# The relativistic virial theorem for a diatomic molecule

The virial theorem ties the slope of a molecular potential curve to expectation values taken at a single bond length. For Dirac electrons in Coulomb fields it follows from the way each term of the Hamiltonian responds to a change of the length scale.

## Hamiltonian and premises

Two point nuclei with charges $Z_Ae$ and $Z_Be$ are held at the origin and at $R\mathbf n$, where $\mathbf n$ is a fixed unit vector. They bind $N$ electrons of mass $m$. We use SI units, abbreviate $g=e^2/4\pi\varepsilon_0$, and write $\alpha=g/\hbar c$ for the fine-structure constant. The Dirac–Coulomb Hamiltonian is

$$
\hat H(R)=\hat K+\hat M+\hat V(R),\qquad
\hat K=c\sum_i\boldsymbol\alpha_i\cdot\mathbf p_i,\qquad
\hat M=mc^2\sum_i\beta_i, \tag{1}
$$

$$
\hat V(R)=g\left[-\sum_i\left(\frac{Z_A}{r_i}+\frac{Z_B}{|\mathbf r_i-R\mathbf n|}\right)+\sum_{i<j}\frac{1}{|\mathbf r_i-\mathbf r_j|}+\frac{Z_AZ_B}{R}\right]. \tag{2}
$$

Here $\mathbf p_i=-i\hbar\nabla_i$, and the Dirac matrices of each electron are taken in the standard representation, built from the Pauli matrices $\boldsymbol\sigma$:

$$
\boldsymbol\alpha=\begin{pmatrix}0&\boldsymbol\sigma\\ \boldsymbol\sigma&0\end{pmatrix},\qquad
\beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.
$$

The upper two components of a spinor are called large and the lower two small. Symbols without hats denote expectation values in the state $\Psi$ considered, so the total energy is

$$
E=K+M+V. \tag{3}
$$

This energy includes the rest energy of the electrons and the repulsion of the nuclei. It contains no nuclear kinetic or rest energy. With the electronic rest energy removed, the potential curve is $W(R)=E(R)-Nmc^2$.

A change of the length scale by a factor $s>0$ is represented by the dilation

$$
(\hat D_s\Psi)(\mathbf r_1,\dots,\mathbf r_N)=s^{3N/2}\,\Psi(s\mathbf r_1,\dots,s\mathbf r_N). \tag{4}
$$

The prefactor compensates the Jacobian of the $3N$ coordinates, so $\hat D_s$ is unitary, with inverse $\hat D_{1/s}$. We make three assumptions about the state.

1. **Stationarity.** $\Psi$ belongs to a family $\mathcal F$ of normalised antisymmetric functions with finite $K$, $M$ and $V$. The family is independent of $R$, $m$, $c$ and $g$. The first derivative of $\langle\hat H\rangle$ vanishes at $\Psi$ along every smooth path in $\mathcal F$.
2. **Closure under dilation.** Every $\hat D_s$ maps $\mathcal F$ onto itself.
3. **Smoothness.** We follow one branch $\Psi_R$ of stationary states. For a fixed reference length $R_0$, the function $\Phi_R=\hat D_{R/R_0}\Psi_R$ traces a smooth path as $R$, $m$, $c$ or $g$ is varied, and the expectation values of $\hat K$, $\hat M$ and $\hat V(R_0)$ are differentiable along it.

A normalisable eigenfunction satisfies the first two premises with $\mathcal F$ the set of all admissible functions, because $\delta\langle\hat H\rangle=E\,\delta\langle\Psi|\Psi\rangle=0$. A Dirac–Hartree–Fock solution satisfies them with $\mathcal F$ the set of Slater determinants: it is stationary by definition, and a dilated determinant is the determinant of the dilated, still orthonormal, spinors. The premises require neither that the energy be a minimum nor that the many-electron operator (1) possess a normalisable eigenfunction.

## Derivative of a stationary energy

Let a Hamiltonian depend on a parameter $\lambda$, and let $\Psi_\lambda$ be a smooth branch of its stationary states in $\mathcal F$. Define a function of two variables,

$$
\mathcal E(\lambda',\lambda)=\langle\Psi_{\lambda'}|\hat H(\lambda)|\Psi_{\lambda'}\rangle .
$$

The energy is $E(\lambda)=\mathcal E(\lambda,\lambda)$, and by the chain rule its derivative is the sum of the two partial derivatives at $\lambda'=\lambda$. Varying $\lambda'$ moves the state along a path in $\mathcal F$ through $\Psi_\lambda$ while the Hamiltonian stays fixed, so that partial derivative vanishes by premise 1. What remains is

$$
\frac{dE}{d\lambda}=\Big\langle\Psi_\lambda\Big|\frac{\partial\hat H}{\partial\lambda}\Big|\Psi_\lambda\Big\rangle . \tag{5}
$$

This is the Hellmann–Feynman theorem for stationary states. In each use below, $\lambda$ enters through numerical coefficients of fixed operators, so premise 3 supplies the differentiability needed.

## Scaling the molecule

We transform the three terms of (1) in turn. The function $\hat D_s^{-1}\Phi$ has the arguments $\mathbf r_i/s$, and differentiating it brings out a factor $1/s$. Hence $\hat D_s\mathbf p_i\hat D_s^{-1}=\mathbf p_i/s$. The Dirac matrices act on spinor indices and commute with the dilation. Since $\hat K$ is linear in the momenta and $\hat M$ contains neither momenta nor coordinates,

$$
\hat D_s\hat K\hat D_s^{-1}=\frac{\hat K}{s},\qquad \hat D_s\hat M\hat D_s^{-1}=\hat M. \tag{6}
$$

In a multiplicative operator the same transformation replaces each $\mathbf r_i$ by $s\mathbf r_i$. Choose $s=R/R_0$. The distance from an electron to nucleus $B$ then becomes

$$
|s\mathbf r_i-R\mathbf n|=s\,|\mathbf r_i-R_0\mathbf n| .
$$

The distances $r_i$ and $|\mathbf r_i-\mathbf r_j|$ acquire the same factor, and the internuclear distance is $sR_0$. For point nuclei every term of (2) is the inverse of one of these distances, so

$$
\hat D_s\hat V(R)\hat D_s^{-1}=\frac{\hat V(R_0)}{s}. \tag{7}
$$

Equations (6) and (7) combine to give the transformed Hamiltonian

$$
\tilde H(R)=\hat D_s\hat H(R)\hat D_s^{-1}=\frac{R_0}{R}\left[\hat K+\hat V(R_0)\right]+\hat M. \tag{8}
$$

In this form the nuclei stay at fixed positions, and the bond length appears in a single numerical coefficient.

By premise 2, $\Phi_R=\hat D_s\Psi_R$ lies in $\mathcal F$, and every path in $\mathcal F$ through $\Phi_R$ is the image of a path through $\Psi_R$. Unitarity makes $\langle\tilde H\rangle$ on the first path equal to $\langle\hat H\rangle$ on the second. Thus $\Phi_R$ is a stationary state of $\tilde H(R)$ with the same energy $E(R)$, and (5) applies with $\lambda=R$:

$$
\frac{dE}{dR}=-\frac{R_0}{R^2}\,\langle\Phi_R|\hat K+\hat V(R_0)|\Phi_R\rangle .
$$

By (6) and (7), the matrix element on the right equals $(R/R_0)(K+V)$. Multiplication by $-R$ gives the **relativistic virial theorem**,

$$
\boxed{\;\Big\langle c\sum_i\boldsymbol\alpha_i\cdot\mathbf p_i\Big\rangle+\langle\hat V\rangle=-R\,\frac{dE}{dR}\;} \tag{9}
$$

Substituting (9) into (3) eliminates both $K$ and $V$:

$$
\boxed{\;E=\Big\langle mc^2\sum_i\beta_i\Big\rangle-R\,\frac{dE}{dR}\;} \tag{10}
$$

At an equilibrium distance $R_e$ the slope vanishes, and therefore

$$
K=-V,\qquad E(R_e)=\Big\langle mc^2\sum_i\beta_i\Big\rangle . \tag{11}
$$

The same relations hold for an atom, since with $Z_B=0$ the energy is independent of $R$. Away from equilibrium, $K+V$ is $R$ times the force $-dE/dR$ on the internuclear coordinate. It is positive where the nuclei are pushed apart and negative where they are drawn together.

## The potential curve and the small components

The operator $(1-\beta_i)/2$ projects onto the small components of electron $i$. Define the small-component population $N_S$ and an associated energy $Q$ by

$$
N_S=\sum_i\Big\langle\frac{1-\beta_i}{2}\Big\rangle,\qquad Q=2mc^2N_S=Nmc^2-M. \tag{12}
$$

Subtracting $Nmc^2$ from both sides of (10) gives $W=-Q-R\,dW/dR$, or

$$
2mc^2N_S=-\frac{d}{dR}\,(RW). \tag{13}
$$

The potential curve thus fixes the small-component population at every distance.

To isolate the bond, assume that $W$ tends to a dissociation limit $W_\infty$, and that the interaction energy $U=W-W_\infty$ satisfies $RU\to0$ and $R\,dU/dR\to0$ as $R\to\infty$. Then $K+V\to0$ by (9), and $2mc^2N_S\to-W_\infty$ by (13). Let $\Delta$ denote the change of a quantity from its value at infinite separation. Subtracting the limit from (13) gives

$$
2mc^2\,\Delta N_S=-\Delta M=-U-R\,\frac{dU}{dR}. \tag{14}
$$

The right side is $-d(RU)/dR$. Integration from $R$ to infinity, where the boundary term vanishes, inverts the relation:

$$
U(R)=\frac{2mc^2}{R}\int_R^\infty\Delta N_S(R')\,dR'. \tag{15}
$$

For a well of depth $D_e=-U(R_e)>0$ and force constant $k=U''(R_e)>0$, equation (14) and its derivative at $R_e$ give

$$
\Delta N_S(R_e)=\frac{D_e}{2mc^2},\qquad
\frac{dN_S}{dR}\bigg|_{R_e}=-\frac{R_e\,k}{2mc^2}. \tag{16}
$$

A bound molecule at equilibrium therefore has a larger small-component population than its separated fragments. Yet (15), evaluated at $R_e$, requires the integral of $\Delta N_S$ from $R_e$ to infinity to be negative. It follows that $\Delta N_S$ changes sign at some distance beyond $R_e$.

## The nonrelativistic limit

To find what $K$ and $Q$ become as $c\to\infty$, treat $m$, $c$ and $g$ as independent parameters at fixed $\hbar$ and $R$. The operator whose expectation value is $W$ is

$$
\hat H-Nmc^2=c\sum_i\boldsymbol\alpha_i\cdot\mathbf p_i+mc^2\sum_i(\beta_i-1)+\hat V .
$$

Its three terms are proportional to $c$, $mc^2$ and $g$, and their expectation values are $K$, $-Q$ and $V$. Applying (5) to each parameter gives

$$
m\frac{\partial W}{\partial m}=-Q,\qquad
c\frac{\partial W}{\partial c}=K-2Q,\qquad
g\frac{\partial W}{\partial g}=V. \tag{17}
$$

We now add a premise that selects an electronic branch of states. As $c\to\infty$, let

$$
W=W_0+W_1+o(c^{-2}),\qquad W_1\propto c^{-2},
$$

and let this expansion be differentiable term by term in $R$, $m$, $c$ and $g$. Here $W_0$ is the energy of a smooth branch of stationary states of the Schrödinger Hamiltonian $\sum_i\mathbf p_i^2/2m+\hat V$, with kinetic energy $T$ and potential energy $V_0$.

The Schrödinger kinetic operator is proportional to $1/m$, so (5) gives $m\,\partial W_0/\partial m=-T$ and $g\,\partial W_0/\partial g=V_0$. The expansion also gives $c\,\partial W/\partial c=-2W_1+o(c^{-2})$, which tends to zero. The three relations (17) then imply

$$
Q\to T,\qquad K\to2T,\qquad V\to V_0. \tag{18}
$$

Thus $\langle c\sum_i\boldsymbol\alpha_i\cdot\mathbf p_i\rangle$ tends to twice the kinetic energy, while the mass term, measured from the rest energy, tends to $-T$. Their sum tends to $T$. Inserting (18) into (9) and (13) yields

$$
2T+V_0=-R\,\frac{dW_0}{dR},\qquad T=-W_0-R\,\frac{dW_0}{dR}, \tag{19}
$$

which is the nonrelativistic molecular virial theorem.

At finite $c$, define the Dirac kinetic energy as $T_D=K-Q=W-V$. Then $2T_D+V=(K+V)+(K-2Q)$, and (9) and (17) give

$$
2T_D+V=-R\,\frac{dW}{dR}+c\,\frac{\partial W}{\partial c}. \tag{20}
$$

When the theorem is written in the nonrelativistic form, it therefore acquires an extra term, equal to $-2W_1$ at order $c^{-2}$.

## A two-centre case in closed form

Both sides of (9) can be evaluated separately for one electron, with $Z_A\alpha<1$, in the family

$$
\Psi=u(r)\begin{pmatrix}\cos\theta\;\xi\\ i\sin\theta\,(\boldsymbol\sigma\cdot\hat{\mathbf r})\,\xi\end{pmatrix},\qquad
u(r)=\sqrt{\frac{\zeta^3}{\pi}}\;e^{-\zeta r}.
$$

Here $\xi$ is a constant normalised two-spinor, $\hat{\mathbf r}=\mathbf r/r$, $\zeta>0$ and $0<\theta<\pi/4$. A dilation replaces $\zeta$ by $s\zeta$, so the family is closed.

Because $(\boldsymbol\sigma\cdot\hat{\mathbf r})^2=1$, the density is $u^2$ and the small-component population is $\sin^2\theta$. Also $\boldsymbol\sigma\cdot\mathbf p\,(u\xi)=i\hbar\zeta u\,(\boldsymbol\sigma\cdot\hat{\mathbf r})\xi$, so each of the two off-diagonal blocks of $\hat K$ contributes $\hbar c\zeta\sin\theta\cos\theta$. The attraction to nucleus $B$ follows from the shell theorem for the spherical density. With $x=\zeta R$,

$$
K=\hbar c\zeta\sin2\theta,\qquad M=mc^2\cos2\theta,
$$

$$
V=-gZ_A\zeta+\frac{gZ_B}{R}\left[Z_A-1+(1+x)e^{-2x}\right].
$$

Setting the derivatives of $K+M+V$ with respect to $\theta$ and $\zeta$ to zero gives

$$
\tan2\theta=\frac{\hbar\zeta}{mc},\qquad
\sin2\theta=\alpha\left[Z_A+Z_B(1+2x)e^{-2x}\right]. \tag{21}
$$

By the first condition, $\sin2\theta$ rises from 0 to 1 as $\zeta$ increases. The right side of the second falls towards $Z_A\alpha<1$, so there is one solution at each $R$. Using the second condition in $K$, we obtain

$$
K+V=\frac{gZ_B}{R}\left[Z_A-1+(1+2x+2x^2)e^{-2x}\right]. \tag{22}
$$

The slope of the energy is $\partial V/\partial R$ at fixed $\zeta$, since the changes of $\theta$ and $\zeta$ drop out at the stationary point. Differentiation gives

$$
\frac{dE}{dR}=-\frac{gZ_B}{R^2}\left[Z_A-1+(1+2x+2x^2)e^{-2x}\right],
$$

and comparison with (22) confirms (9).

The first condition in (21) also gives

$$
K=\frac{\hbar^2\zeta^2c}{\sqrt{m^2c^2+\hbar^2\zeta^2}},\qquad
Q=mc^2\left(1-\frac{mc}{\sqrt{m^2c^2+\hbar^2\zeta^2}}\right).
$$

As $c\to\infty$, $\zeta$ stays finite and these tend to $\hbar^2\zeta^2/m$ and $\hbar^2\zeta^2/2m$. They are $2T$ and $T$ for the function $u$, in agreement with (18). For $Z_B=0$, (21) and (22) give $\sin2\theta=Z_A\alpha$ and $K+V=0$. Hence $E=M=mc^2\sqrt{1-(Z_A\alpha)^2}$, which is the Dirac ground-state energy of a one-electron ion.

## Numerical illustration: a model potential curve for TlH

Thallium hydride has $Z_A$ = 81, $Z_B=1$ and $N$ = 82. We assume a state that obeys the three premises, and model its interaction energy for $R\ge$ 1.5 Å by the Morse function

$$
U(R)=D_e\,(y^2-2y),\qquad y=e^{-a(R-R_e)}.
$$

The assumed parameters are $D_e$ = 2.0 eV, $R_e$ = 1.9 Å and $a$ = 1.3 Å⁻¹. The results below belong to this model curve. Both $RU$ and $R\,dU/dR$ vanish at infinity, so (14) and (15) apply.

The slope is $dU/dR=2aD_e\,y(1-y)$. Equations (9) and (14) then give

$$
K+V=-2aRD_e\,y(1-y), \tag{23}
$$

$$
2mc^2\,\Delta N_S=-\Delta M=D_e\,y\left[2-y-2aR(1-y)\right]. \tag{24}
$$

With $2mc^2$ = 1.022 MeV, these formulas yield the following values. In each row $U$ is the sum of $K+V$ and $\Delta M$, up to rounding.

| $R$ (Å) | $U$ (eV) | $K+V$ (eV) | $\Delta M$ (eV) | $10^6\,\Delta N_S$ |
|---|---|---|---|---|
| 1.5 | -1.070 | 8.948 | -10.018 | 9.802 |
| 1.7 | -1.824 | 3.404 | -5.228 | 5.115 |
| 1.9 | -2.000 | 0 | -2.000 | 1.957 |
| 2.2 | -1.791 | -2.501 | 0.710 | -0.695 |
| 2.6 | -1.286 | -3.252 | 1.965 | -1.923 |
| 3.2 | -0.670 | -2.504 | 1.834 | -1.794 |
| 4.5 | -0.134 | -0.770 | 0.636 | -0.622 |

At equilibrium $K$ and $V$ cancel, and the whole binding energy appears as a decrease of $\langle mc^2\sum_i\beta_i\rangle$. By (16), this corresponds to a gain of 1.96 × 10⁻⁶ in the small-component population. The force constant is $k=2a^2D_e$ = 6.76 eV Å⁻², so the population changes with distance at the rate −1.26 × 10⁻⁵ Å⁻¹.

The bracket in (24) equals 1 at $R_e$ and has the derivative $-a[(2aR-1)y+2(1-y)]$. This is negative for $R\ge R_e$, because there $y\le1$ and $2aR\ge2aR_e>1$. The sign change required by (15) therefore occurs at a single distance, and solving for the zero of the bracket gives $R$ = 2.10 Å. Beyond that distance $\Delta M$ is positive although $U$ is negative, so the negative interaction energy comes from the term $K+V=-R\,dU/dR$.

Equations (23) and (24) split the interaction energy as $U=(K+V)+\Delta M$, and the figure shows all three quantities against $R$ for the Morse model with $D_e$ = 2.0 eV, $R_e$ = 1.9 Å and $a$ = 1.3 Å⁻¹. At $R_e$ the term $K+V$ passes through zero and $\Delta M$ crosses $U$ at the bottom of the well, while at 2.10 Å $\Delta M$ vanishes and $K+V$ crosses $U$. Both terms are negative only between these two distances; elsewhere they have opposite signs and partly cancel.

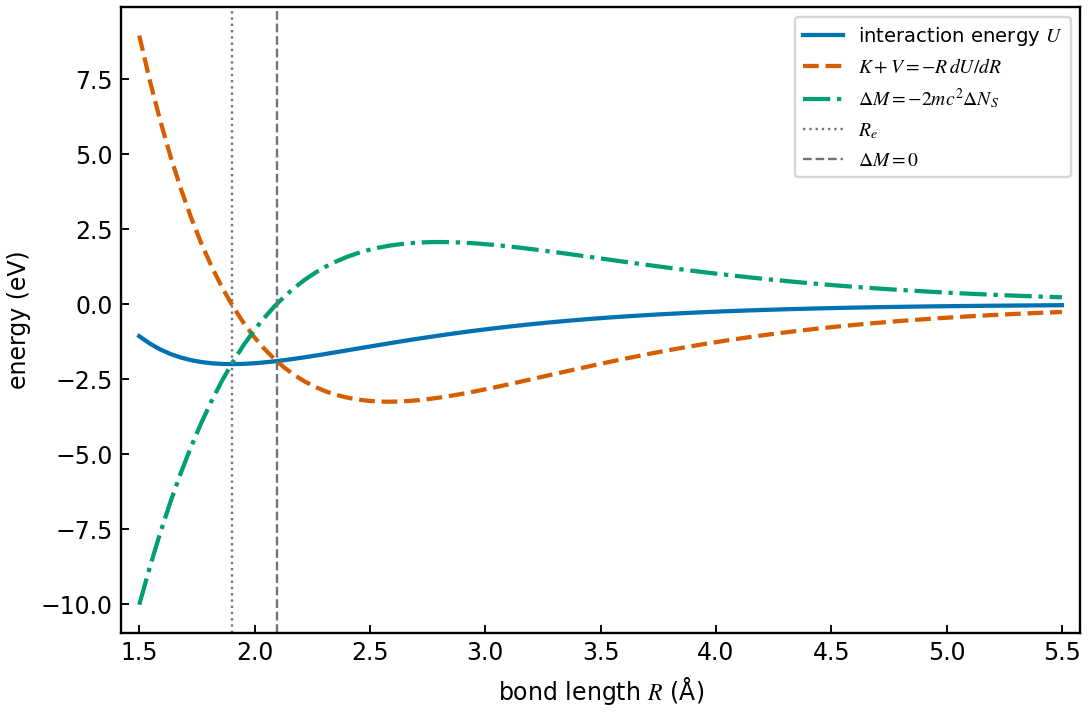

Finally, integrating (24) from $R_e$ to infinity gives $\int\Delta N_S\,dR$ = −3.72 × 10⁻⁶ Å. Multiplication by $2mc^2/R_e$, as (15) prescribes, returns $U(R_e)$ = −2 eV, the bottom of the model well.